# Counting defects from part of their absorption

Light can lift an electron out of a defect in a solid, and the area under the absorption band then tells how many defects there are. But a measurement stops at some photon energy, often the host's gap, and misses the strength above it. The figure works this out for an electron of free mass in two model wells of zero range, one-dimensional (1D) and three-dimensional (3D).

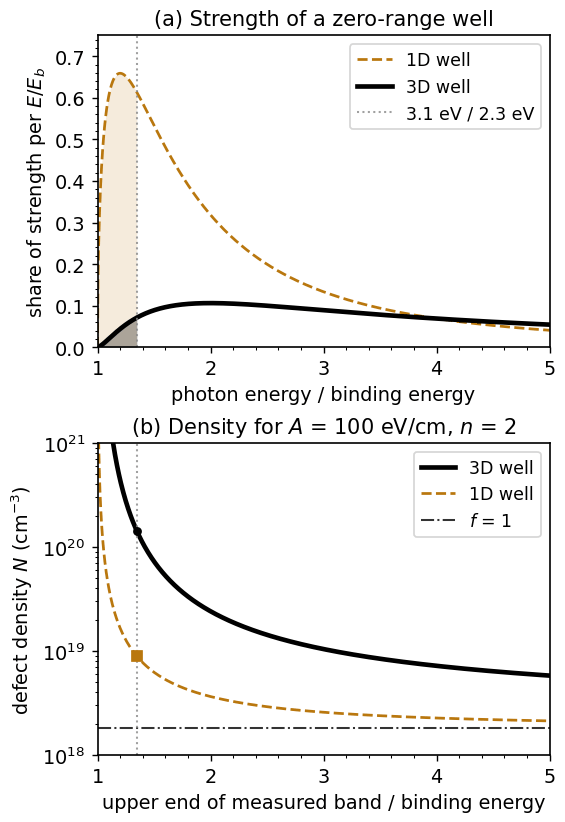

**What is drawn.** Two panels stand one above the other. Both horizontal axes run from 1 to 5 and give energies divided by the binding energy. A dotted vertical line near 1.35 marks a gap of 3.1 eV for a binding energy of 2.3 eV.

The upper panel shows how the strength is spread over photon energy. The dashed orange 1D curve shoots up to a narrow peak near 1.2, then falls. The solid black 3D curve leaves zero gently and forms a low, broad hump around 2. The curves cross near 4. Shading fills the area under each curve left of the dotted line: a large patch for 1D, a sliver for 3D.

The lower panel shows the defect density $N$ on a logarithmic axis, for a fixed measured area $A=100$ eV/cm and refractive index $n=2$. Both curves plunge from the top left and flatten towards a horizontal dash-dotted line at $1.8\times10^{18}$ cm⁻³. On the dotted line, an orange square sits at about $9\times10^{18}$ and a black dot at about $1.4\times10^{20}$ cm⁻³. At 2, the dashed curve has fallen to $3.6\times10^{18}$ and the solid one to $2.4\times10^{19}$ cm⁻³.

**What it means.** The horizontal line is the density $N_0$ found if the band held the electron's whole strength, $f=1$. If it holds only a share $F$, the same area needs more defects:

$$N=\frac{N_0}{F},\qquad N_0\propto nA.$$

So the height of a curve above the line gives the share. For the square, $F\approx1.8/9=0.2$; for the dot, $F\approx1.8/140\approx0.013$.

Now look at 4, where the upper curves cross. Equal heights might suggest equal densities, yet the lower curves are still a factor of three apart. What counts is the whole area under the upper curve up to that energy. The early 1D peak has already delivered about 0.8 of its strength, the broad 3D hump only a quarter.

**A new case.** A zero-range well has only one energy scale, so the curves serve any binding energy. Take 1.5 eV, a band measured up to 3.0 eV, $n=2$ and $A=50$ eV/cm. The ratio is 2: read the solid curve there, then halve it, because half the area means half the density. The result is $1.2\times10^{19}$ cm⁻³.

Now read the dashed curve at the same ratio. What share has the 1D well delivered, and what density follows?

For real defects, a well of finite range or a local field would change these densities.